\section{Causality and the Kramers--Kronig relations in one damped mode}

A dielectric cannot be polarised by a field that has not yet arrived. This condition ties the static dielectric constant to the absorption spectrum. One damped oscillator shows the link in closed form.

\subsection{Conventions}

The polarisation $P$ follows the field $\mathcal{E}$ through a real response kernel $K$:
\begin{equation}
P(t)=\varepsilon_0\int_{-\infty}^{\infty}K(t-t')\,\mathcal{E}(t')\,dt',
\qquad
\chi(\omega)=\int_{-\infty}^{\infty}K(t)\,e^{i\omega t}\,dt .
\label{eq:conv}
\end{equation}
Fields vary as $e^{-i\omega t}$, the relative permittivity is $\varepsilon=1+\chi$, and $\mathcal{P}$ marks a principal value. For a field of amplitude $\mathcal{E}_0$ the mean absorbed power per volume is $\tfrac12\varepsilon_0\,\omega\,\mathrm{Im}\,\chi(\omega)\,|\mathcal{E}_0|^2$, so $\mathrm{Im}\,\chi$ at $\omega>0$ describes absorption.

\subsection{The general statement}

Let $\chi$ be square-integrable on the real axis. Titchmarsh's theorem says that three properties are equivalent:
\begin{itemize}
\item \textbf{T1, causality.} $K(t)=0$ for almost all $t<0$.
\item \textbf{T2, Hardy class.} For almost all real $\omega$, $\chi(\omega)$ is the limit of $F(\omega+iy)$ as $y\to0^+$, where $F$ is analytic in the upper half-plane and $\int|F(x+iy)|^2dx$ is bounded uniformly in $y>0$.
\item \textbf{T3, Hilbert pair.} For almost all real $\omega$,
\begin{equation}
\mathrm{Re}\,\chi(\omega)=\frac1\pi\,\mathcal{P}\!\!\int_{-\infty}^{\infty}\frac{\mathrm{Im}\,\chi(\omega')}{\omega'-\omega}\,d\omega',
\qquad
\mathrm{Im}\,\chi(\omega)=-\frac1\pi\,\mathcal{P}\!\!\int_{-\infty}^{\infty}\frac{\mathrm{Re}\,\chi(\omega')}{\omega'-\omega}\,d\omega'.
\label{eq:pair}
\end{equation}
\end{itemize}

The equivalence of T1 and T2 is the Paley--Wiener theorem. For T1 and T3, start from $\int_0^\infty \sin(u)/u\,du=\pi/2$, which gives
\begin{equation}
\frac{1}{i\pi}\,\mathcal{P}\!\!\int_{-\infty}^{\infty}\frac{e^{i\omega' t}}{\omega'-\omega}\,d\omega'=\mathrm{sgn}(t)\,e^{i\omega t}.
\label{eq:sgn}
\end{equation}
Multiply by $K(t)$ and integrate over $t$. For a kernel that is both integrable and square-integrable,
\begin{equation}
\frac{1}{i\pi}\,\mathcal{P}\!\!\int_{-\infty}^{\infty}\frac{\chi(\omega')}{\omega'-\omega}\,d\omega'
=\int_{-\infty}^{\infty}\mathrm{sgn}(t)\,K(t)\,e^{i\omega t}\,dt .
\label{eq:sgnK}
\end{equation}
Multiplication by $\mathrm{sgn}(t)$ preserves the norm, so the relation extends by continuity to every square-integrable $K$. The right side equals $\chi(\omega)$ if and only if $\mathrm{sgn}(t)K(t)=K(t)$ almost everywhere, which is T1. The real and imaginary parts of this equality are Eq.~\eqref{eq:pair}.

Since $K$ is real, $\chi(-\omega)=\chi(\omega)^*$, and $\mathrm{Im}\,\chi$ is odd. Folding the negative frequencies onto the positive ones adds $1/(\omega'-\omega)$ and $1/(\omega'+\omega)$:
\begin{equation}
\mathrm{Re}\,\chi(\omega)=\frac2\pi\,\mathcal{P}\!\!\int_0^\infty\frac{\omega'\,\mathrm{Im}\,\chi(\omega')}{\omega'^2-\omega^2}\,d\omega'.
\label{eq:kk}
\end{equation}

\subsection{The model: one damped mode}

Let the polarisation obey
\begin{equation}
\ddot P+\gamma\dot P+\Omega^2P=\varepsilon_0\chi_0\Omega^2\mathcal{E}(t),\qquad 0<\gamma<2\Omega .
\label{eq:osc}
\end{equation}
With $D(\omega)=(\Omega^2-\omega^2)^2+\gamma^2\omega^2$, the response to $e^{-i\omega t}$ is
\begin{equation}
\chi(\omega)=\frac{\chi_0\Omega^2}{\Omega^2-\omega^2-i\gamma\omega}
=\chi_0\Omega^2\,\frac{(\Omega^2-\omega^2)+i\gamma\omega}{D(\omega)} .
\label{eq:chi}
\end{equation}

\paragraph{T1 holds.} With $\nu=\sqrt{\Omega^2-\gamma^2/4}$, the kernel is
\begin{equation}
K(t)=\frac{\chi_0\Omega^2}{\nu}\,e^{-\gamma t/2}\sin(\nu t)\quad(t>0),\qquad K(t)=0\quad(t<0).
\label{eq:kernel}
\end{equation}
Its transform is $\chi_0\Omega^2/[(\gamma/2-i\omega)^2+\nu^2]$, which equals Eq.~\eqref{eq:chi}.

\paragraph{T2 holds.} The poles of $\chi$ lie at $\pm\nu-i\gamma/2$, in the lower half-plane. At height $y>0$ the kernel acquires a factor $e^{-yt}$. Parseval's theorem then gives, with $a=\gamma+2y$,
\begin{equation}
\int_{-\infty}^{\infty}|\chi(x+iy)|^2dx=\frac{4\pi\chi_0^2\Omega^4}{a\,(a^2+4\nu^2)}
\le\frac{\pi\chi_0^2\Omega^2}{\gamma}.
\label{eq:hardy}
\end{equation}
The left side decreases with $y$, and the bound is its value on the real axis.

\paragraph{T3 holds.} Insert $\mathrm{Im}\,\chi$ into the right side of Eq.~\eqref{eq:kk} and take $\omega>0$. Direct expansion confirms the partial fractions
\begin{equation}
\frac{s^2}{D(s)\,(s^2-\omega^2)}=\frac{1}{D(\omega)}\left[\frac{\omega^2}{s^2-\omega^2}+\frac{\Omega^4-\omega^2s^2}{D(s)}\right].
\label{eq:pf}
\end{equation}
Three integrals remain:
\begin{equation}
\mathcal{P}\!\!\int_0^\infty\frac{ds}{s^2-\omega^2}=0,\qquad
\int_0^\infty\frac{ds}{D(s)}=\frac{\pi}{2\gamma\Omega^2},\qquad
\int_0^\infty\frac{s^2\,ds}{D(s)}=\frac{\pi}{2\gamma}.
\label{eq:ints}
\end{equation}
The first follows from the antiderivative $\ln|(s-\omega)/(s+\omega)|/(2\omega)$, which vanishes at both ends and whose contributions on the two sides of $s=\omega$ cancel in the symmetric limit. Therefore
\begin{equation}
\frac2\pi\,\mathcal{P}\!\!\int_0^\infty\frac{s\,\mathrm{Im}\,\chi(s)}{s^2-\omega^2}\,ds
=\frac{2\chi_0\Omega^2\gamma}{\pi D(\omega)}\left[\frac{\pi\Omega^2}{2\gamma}-\frac{\pi\omega^2}{2\gamma}\right]
=\frac{\chi_0\Omega^2(\Omega^2-\omega^2)}{D(\omega)} .
\label{eq:done}
\end{equation}
This is $\mathrm{Re}\,\chi(\omega)$ from Eq.~\eqref{eq:chi}. At $\omega=0$ the second integral in Eq.~\eqref{eq:ints} suffices and gives $\chi(0)=\chi_0$.

\subsection{Numbers on the scale of silicon}

The compiled static dielectric constant of silicon is 11.7 (Ioffe Institute, 300 K), so we set $\chi_0=\varepsilon(0)-1=$ 10.7. The resonance energy $\hbar\Omega=$ 4 eV and the width $\hbar\gamma=$ 0.8 eV are assumed model parameters. The resulting spectrum belongs to the model.

The kernel oscillates at $\hbar\nu=$ 3.98 eV, and its envelope decays in $2/\gamma=$ 1.65 fs. The squared norm in Eq.~\eqref{eq:hardy}, with energy as the variable, is 7190 eV on the real axis.

Equation~\eqref{eq:kk} keeps its form when every frequency is replaced by an energy $E=\hbar\omega$. For numerical work, pair the points on either side of the pole in Eq.~\eqref{eq:pair}:
\begin{equation}
\mathrm{Re}\,\chi(\omega)=\frac1\pi\int_0^\infty\frac{\mathrm{Im}\,\chi(\omega+u)-\mathrm{Im}\,\chi(\omega-u)}{u}\,du .
\label{eq:paired}
\end{equation}
For this smooth model the integrand stays finite as $u\to0$. The last column below uses the absorption alone.

The real part changes sign at $E=\hbar\Omega$, close to the maximum of the absorption. The curves show both parts of Eq.~\eqref{eq:chi} for $\chi_0=$ 10.7, $\hbar\Omega=$ 4 eV and $\hbar\gamma=$ 0.8 eV. The points, computed from $\mathrm{Im}\,\chi$ with Eq.~\eqref{eq:paired}, fall on the curve of $\mathrm{Re}\,\chi$ on both sides of the resonance.

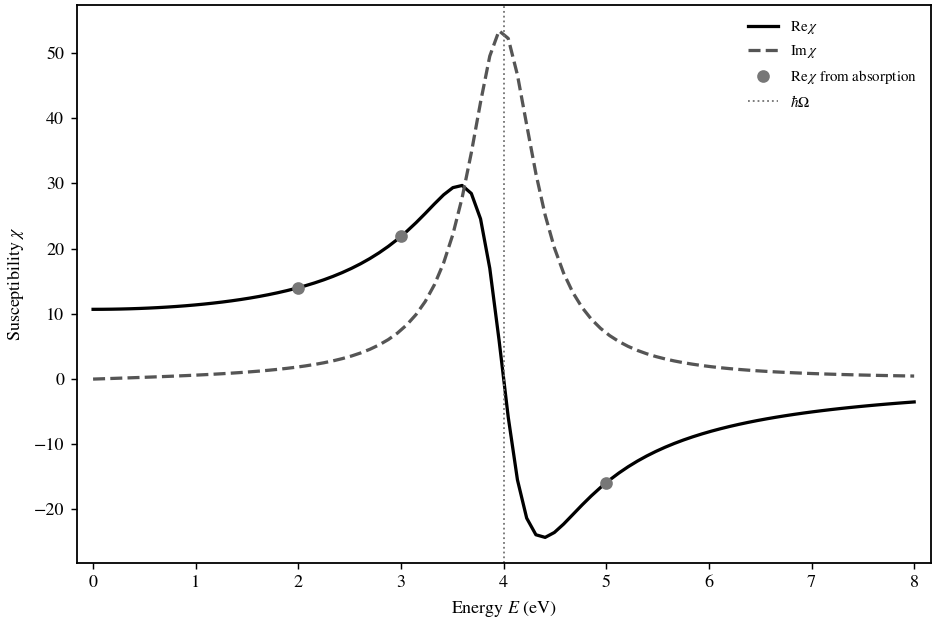

\begin{center}
\begin{tabular}{cccc}
$E$ (eV) & $\mathrm{Im}\,\chi$, Eq.~\eqref{eq:chi} & $\mathrm{Re}\,\chi$, Eq.~\eqref{eq:chi} & $\mathrm{Re}\,\chi$, Eq.~\eqref{eq:paired}\\
\hline
2 & 1.87 & 14.0 & 14.0\\
3 & 7.50 & 21.9 & 21.9\\
5 & 7.06 & −15.9 & −15.9
\end{tabular}
\end{center}

\subsection{The static constant as a sum over absorption}

At zero frequency, Eq.~\eqref{eq:kk} becomes
\begin{equation}
\varepsilon(0)-1=\frac2\pi\int_0^\infty\frac{\mathrm{Im}\,\chi(E)}{E}\,dE .
\label{eq:static}
\end{equation}
The damped mode absorbs at every positive energy. The part of its integral below the compiled fundamental gap of silicon, $E_g=$ 1.12 eV (Wing 2021, 300 K), contributes 3.76 \% of $\chi_0$.

Now consider a second model, an interband spectrum with $\mathrm{Im}\,\chi\ge0$ above $E_g$ and $\mathrm{Im}\,\chi=0$ for $0<E<E_g$. Since $1/E\le1/E_g$ wherever it absorbs, Eq.~\eqref{eq:static} gives
\begin{equation}
\int_{E_g}^\infty\mathrm{Im}\,\chi(E)\,dE\;\ge\;\frac{\pi}{2}\,E_g\,[\varepsilon(0)-1].
\label{eq:bound}
\end{equation}
With the two compiled values, the area under the absorption spectrum must be at least 18.8 eV.

A flat spectrum of height $A$ between $E_g$ and an assumed upper edge $E_2=$ 6 eV shows how the bound works. Equation~\eqref{eq:static} fixes
\begin{equation}
A=\frac{\pi\,[\varepsilon(0)-1]}{2\ln(E_2/E_g)} .
\label{eq:flat}
\end{equation}
The height is 10.0, and the area $A(E_2-E_g)$ is 48.9 eV. It exceeds the bound because absorption at higher energy carries less weight in the static constant.

\subsection{Comparison with the general statement}

To see the equivalence from the other side, reverse time in the kernel: $\tilde K(t)=K(-t)$. On the real axis this gives
\begin{equation}
\tilde\chi(\omega)=\chi(\omega)^*=\frac{\chi_0\Omega^2}{\Omega^2-\omega^2+i\gamma\omega}.
\label{eq:mirror}
\end{equation}
The norm and the real part are unchanged, but all three properties are lost together.

\begin{center}
\begin{tabular}{lll}
Property & Damped mode $\chi$ & Reversed mode $\tilde\chi$\\
\hline
T1 & response after the field & response before the field\\
T2 & poles at $\pm\nu-i\gamma/2$ & poles at $\pm\nu+i\gamma/2$\\
T3 & integral gives $+\mathrm{Re}\,\chi$ & integral gives $-\mathrm{Re}\,\tilde\chi$
\end{tabular}
\end{center}

In the T2 row, no other analytic function can rescue $\tilde\chi$. Boundary values determine a Hardy-class function uniquely, and the candidate they determine here has poles in the upper half-plane. In the T3 row, the sign changes because $\mathrm{Im}\,\tilde\chi=-\mathrm{Im}\,\chi$ while the real parts agree.

The theorem asserts Eq.~\eqref{eq:pair} for almost all $\omega$. In the damped mode it holds at every real $\omega$, because both sides are continuous there.

\subsection{Three checks before using the relations}

\begin{itemize}
\item \textbf{Subtract the constant.} The permittivity $\varepsilon$ tends to 1 at high frequency in this model and is not square-integrable. Since $\mathrm{Im}\,\varepsilon=\mathrm{Im}\,\chi$, the integral in Eq.~\eqref{eq:kk} returns $\mathrm{Re}\,\varepsilon-1$. At $\omega=0$ that is 10.7, not 11.7.
\item \textbf{Check the time factor.} With fields varying as $e^{+i\omega t}$, $\chi$ is replaced by its complex conjugate on the real axis. Analyticity moves to the lower half-plane, and both signs in Eq.~\eqref{eq:pair} flip.
\item \textbf{Keep the damping.} The bound $\pi\chi_0^2\Omega^2/\gamma$ in Eq.~\eqref{eq:hardy} diverges as $\gamma\to0$. At $\gamma=0$ the poles reach the real axis, $\chi$ is no longer square-integrable, and the theorem as stated here does not apply.
\end{itemize}